Dear Clara,

The inner and outer layers of your large NMC pouch cell share one pair of tabs, so during fast charge they are free to divide the current unequally. Two parallel cells are enough to show when equal sharing becomes unstable, and their steady states can be solved in closed form.

\textbf{The model.} Let cell 1 stand for one group of layers and cell 2 for the other. The premises are these. The groups are identical and have equal open-circuit voltage throughout. The total charging current $I_t$ is fixed, and both currents are counted positive. All heat is Joule heat. Each group loses heat to surroundings at $T_a$ through its own thermal resistance $\theta$, and no heat passes between the groups. With heat capacity $C$ per group, activation energy $E_a$ and gas constant $R_g$,
\begin{equation}
R(T)=R_a\exp\left[\Theta\left(\frac1T-\frac1{T_a}\right)\right],\qquad \Theta=\frac{E_a}{R_g},
\end{equation}
\begin{equation}
I_1R_1=I_2R_2=\eta,\qquad I_1+I_2=I_t,
\end{equation}
\begin{equation}
C\,\frac{dT_j}{dt}=I_j^2R_j-\frac{T_j-T_a}{\theta}.
\label{heat}
\end{equation}
Here $R_j=R(T_j)$, and $\eta$ is the common overpotential.

\textbf{Stability of equal sharing.} Let both groups sit at the steady temperature $T=T_a+\Delta T$, and define
\begin{equation}
b=\frac{E_a\,\Delta T}{R_gT^2}=\frac{\Theta\,\Delta T}{(T_a+\Delta T)^2}.
\end{equation}
The temperature in the denominator is that of the warm cell, not that of the surroundings.

Warm cell 1 by a small $u$ and cool cell 2 by $u$. To first order $R_1$ falls and $R_2$ rises by the fraction $\Theta u/T^2$. Since $I_1=I_tR_2/(R_1+R_2)$, the current $I_1$ rises by that same fraction. The heat $I_1^2R_1$ therefore rises by twice the fraction minus once the fraction, that is, by $\Theta u/T^2$. Its steady value is $\Delta T/\theta$, so
\begin{equation}
\theta C\,\frac{du}{dt}=(b-1)\,u .
\label{growth}
\end{equation}
If instead both cells warm by $u$, the currents stay equal and the heat falls by the fraction $\Theta u/T^2$, which gives the decay rate $(1+b)/(\theta C)$. Equal sharing is thus stable for $b<1$ and unstable for $b>1$, that is, for $\Delta T>R_gT^2/E_a$.

For $\Theta>4T_a$ the equation $b=1$ has two roots in $\Delta T$, with $b>1$ between them. The lower root is the threshold:
\begin{equation}
\Delta T^*=\frac{\Theta-2T_a-\sqrt{\Theta(\Theta-4T_a)}}{2}.
\label{threshold}
\end{equation}

\textbf{The unequal steady states.} In a steady state equation~(\ref{heat}) gives $\Delta T_j=\theta\eta I_j$. The temperature rises therefore stand in the same ratio as the currents, $\rho=I_1/I_2=\Delta T_1/\Delta T_2$. The current ratio also equals $R_2/R_1$. Writing $y=\Delta T_2$, we get
\begin{equation}
\ln\rho=\frac{\Theta(\rho-1)\,y}{(T_a+y)(T_a+\rho y)} .
\end{equation}
Equal sharing, $\rho=1$, satisfies this for every $y$. For $\rho\neq1$ it is a quadratic equation, whose lower root is
\begin{equation}
y=\frac{B-\sqrt{B^2-4\rho T_a^2}}{2\rho},\qquad B=\frac{\Theta(\rho-1)}{\ln\rho}-(1+\rho)T_a,
\label{branch}
\end{equation}
provided $B\geq2\sqrt{\rho}\,T_a$. The total current belonging to this state is
\begin{equation}
I_t=(1+\rho)\sqrt{\frac{y}{\theta R(T_a+y)}} .
\end{equation}
As $\rho\to1$, $(\rho-1)/\ln\rho\to1$ and equation~(\ref{branch}) turns into equation~(\ref{threshold}). The unequal states branch off from equal sharing at $b=1$.

\textbf{Numbers.} Take surroundings at 298~K. For the model cell I assume $E_a=$ 50~kJ/mol and, for each group, $R_a=$ 3~m$\Omega$, $\theta=$ 1.5~K/W and $C=$ 500~J/K. The threshold rise is then 16.4~K, reached at a total current of 205~A. For the unequal state I choose $\rho=2$, which requires 220~A in total. The table also lists equal sharing at this higher current.

\begin{center}
\begin{tabular}{lcccccc}
State & $I_1$/A & $I_2$/A & $\Delta T_1$/K & $\Delta T_2$/K & $b_1$ & $b_2$\\
\hline
Threshold & 102 & 102 & 16.4 & 16.4 & 1 & 1\\
Equal & 110 & 110 & 17.6 & 17.6 & 1.06 & 1.06\\
Unequal & 146 & 73.2 & 22.9 & 11.4 & 1.34 & 0.719
\end{tabular}
\end{center}

At the higher current the same two cells thus have an equal steady state, which is unstable, and an unequal one in which one group carries twice the current of the other.

\textbf{Comparison with the general statement.} Consider one cell alone in its steady state. From $\Delta T=\theta I^2R$ and $\eta=IR$,
\begin{equation}
\ln I=\frac12\ln\frac{\Delta T}{\theta R},\qquad \ln\eta=\frac12\ln\frac{R\,\Delta T}{\theta}.
\end{equation}
Differentiate both with respect to $\ln\Delta T$, using $d\ln R/d\ln\Delta T=-b$. The results are $(1+b)/2$ and $(1-b)/2$, so
\begin{equation}
\frac{d\ln\eta}{d\ln I}=\frac{1-b}{1+b}.
\end{equation}
The steady overpotential falls with current under the same condition, $b>1$, that makes equal sharing unstable. This also explains the unequal states. Identical cells lie on one curve $\eta(I)$, and two different currents can share one $\eta$ only if the curve turns between them. It turns where $b=1$. In the table, accordingly, the two rises of the unequal state lie on either side of the threshold rise.

The current $I$ of one cell is varied in the plot, which shows its steady overpotential $\eta$ at fixed $T_a=$ 298~K, $E_a=$ 50~kJ/mol, $R_a=$ 3~m$\Omega$ and $\theta=$ 1.5~K/W. The curve rises to a maximum at $b=1$ and falls beyond it. The horizontal line, the common overpotential of the unequal state with $\rho=2$, meets the curve once on each side of the maximum, at 73.2~A and 146~A.

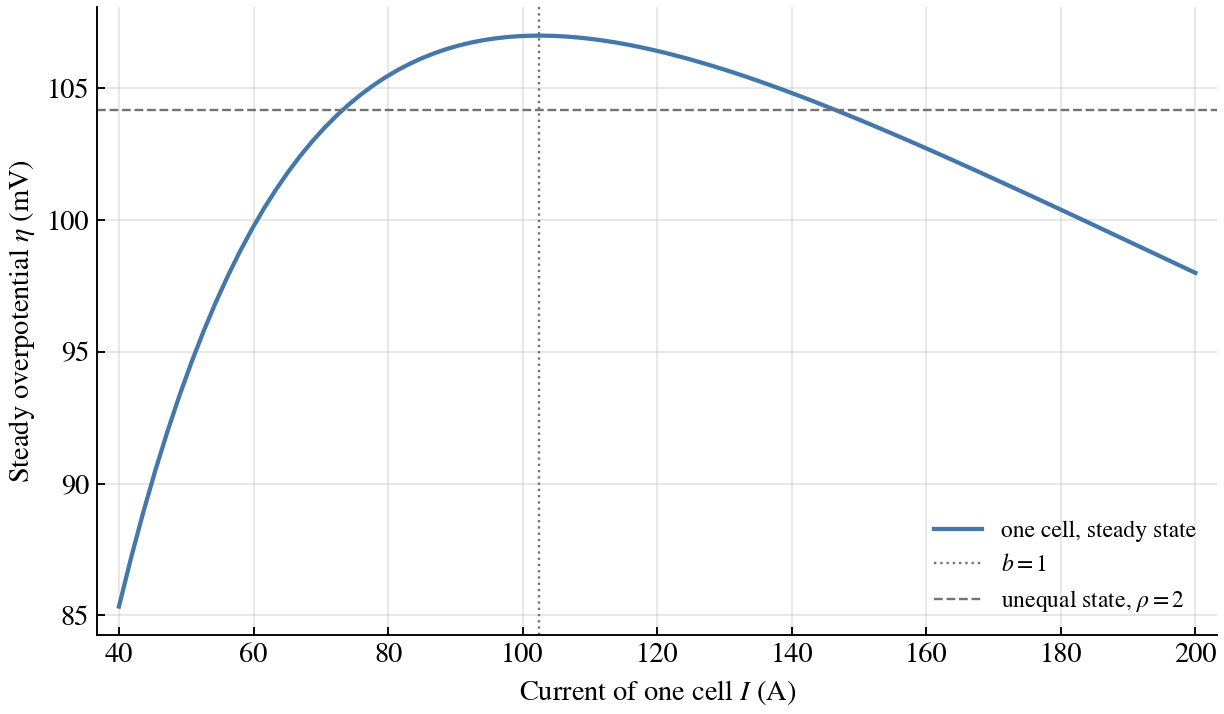

For $N$ identical cells let $u_j$ be the small temperature deviations and $\bar u$ their mean. Fixed total current makes $\eta$ change by the fraction $-\Theta\bar u/T^2$, and the heat $\eta^2/R_j$ then gives
\begin{equation}
\theta C\,\frac{du_j}{dt}=(b-1)u_j-2b\,\bar u .
\end{equation}
Every pattern with $\bar u=0$ grows at the two-cell rate of equation~(\ref{growth}), and the uniform pattern decays. The two-cell threshold is therefore the threshold for any $N\geq2$.

\textbf{What this means for your cell.} Three consequences bear on a measurement.

First, the threshold can be located without splitting the current. Drive one group alone, wait for a steady temperature at each current, and plot $\eta$ against $I$. The curve has a local maximum at $b=1$, which in the model lies at 102~A and 107~mV.

Second, unstable does not mean fast. The thermal time $\theta C$ is 750~s in the model. For equal sharing at 220~A, a small temperature difference needs 13 times the duration of a 900~s charge to grow by a factor $e$. If the charge runs entirely on that equal steady state, the difference grows by a factor of 1.08.

Third, thermal contact between the layers raises the threshold value of $b$. Let a thermal conductance $G$ connect the two groups. An opposite pair of deviations $u$ and $-u$ then drives an extra heat flow $2Gu$ out of the warmer group, and equation~(\ref{growth}) becomes
\begin{equation}
\theta C\,\frac{du}{dt}=(b-1-2\theta G)\,u .
\end{equation}
At the higher current of the table, any $G$ above 21.1~mW/K makes equal sharing stable again. Besides $b$, stability therefore depends on the product $\theta G$, where $G$ is the conductance between the inner and outer layers: the criterion for instability for two coupled groups is $b>1+2\theta G$.

Yours,

Jonas